A long trench is cut into a solid, and an etchant then removes material at the same constant rate in every direction, with no mask and no shadowing. The profiles are calculated from geometry alone and show the right half of the trench. $r$ is the distance etched so far.

Follow the upper edge of the trench, marked by the red dots in panel (a). Its path joins two pieces of well-known curves. **Name both curves, and say what fixes each one.**

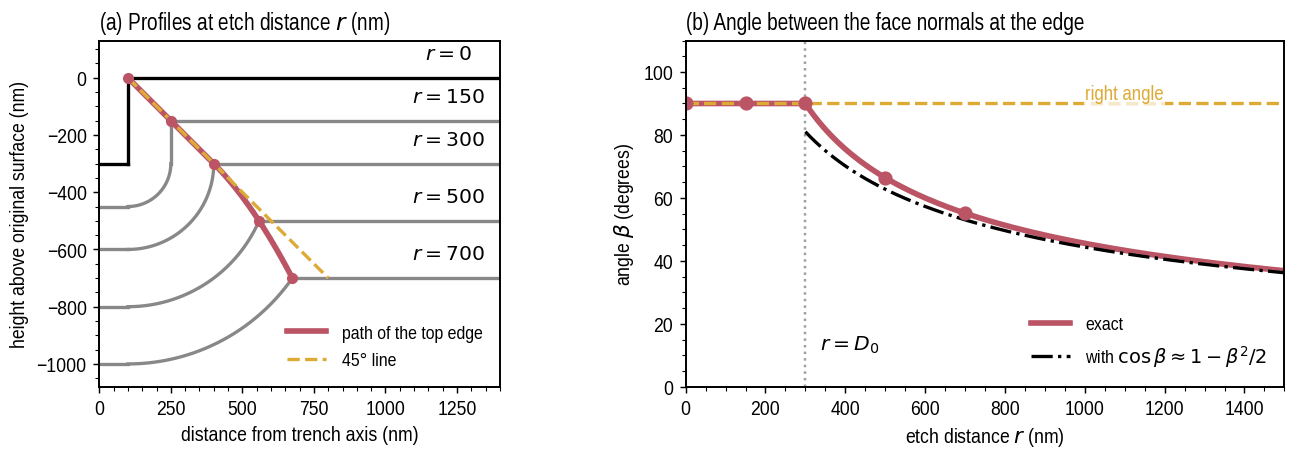

**Line of reasoning**

1. **Find the edge's neighbours.** The edge is no fixed piece of material, but the place where two receding faces meet. One is always the flat top. For the other, look just below each dot: at $r=150$ nm there is still a vertical wall, while at $r=500$ nm the edge sits directly on an arc. The change comes when the top has sunk to the level of the original trench floor and the wall is used up.

2. **First piece.** The top and the wall have each receded by $r$, so the edge is equally far from two original *lines*, the surface and the wall. Such points lie on the bisector: a **straight line** at 45°.

3. **Second piece.** The arcs are all centred on the original bottom corner, at $(100, -300)$ nm, and have radius $r$. The edge is now equally far from a *point* and a *line*: that corner and the original surface. This defines a **parabola**, with the corner as focus and the surface as directrix.

4. **Check it with a dot.** At $r=500$ nm the edge lies about 460 nm across from the corner and 200 nm below it. Its distance from the corner is $\sqrt{460^2+200^2}\approx 500$ nm, equal to its depth below the original surface. Repeat this with the last dot.

5. **Check it with the other panel.** A parabola's tangent bisects the angle between the line from the focus and the perpendicular to the directrix. Here these are the directions of the two face normals, so the path should be tilted from the vertical by $\beta/2$, where $\beta$ is the angle between the normals. Between the last two dots the edge moves about 115 nm sideways and 200 nm down, a tilt of $\arctan(115/200)\approx 30^\circ$. Double it and compare with the red curve in panel (b), midway between its last two dots.

The same rule explains the join. The path passes from line to parabola without a corner, because $\beta$ is continuous at $r=D_0$, the original trench depth. Its *slope* jumps there, so the path's curvature does too: the edge starts to turn at once.

**Answer:** a straight line, then a parabola whose focus is the trench's original bottom corner. Once the wall has gone, the upper edge is steered by a point in empty space, where that corner used to be.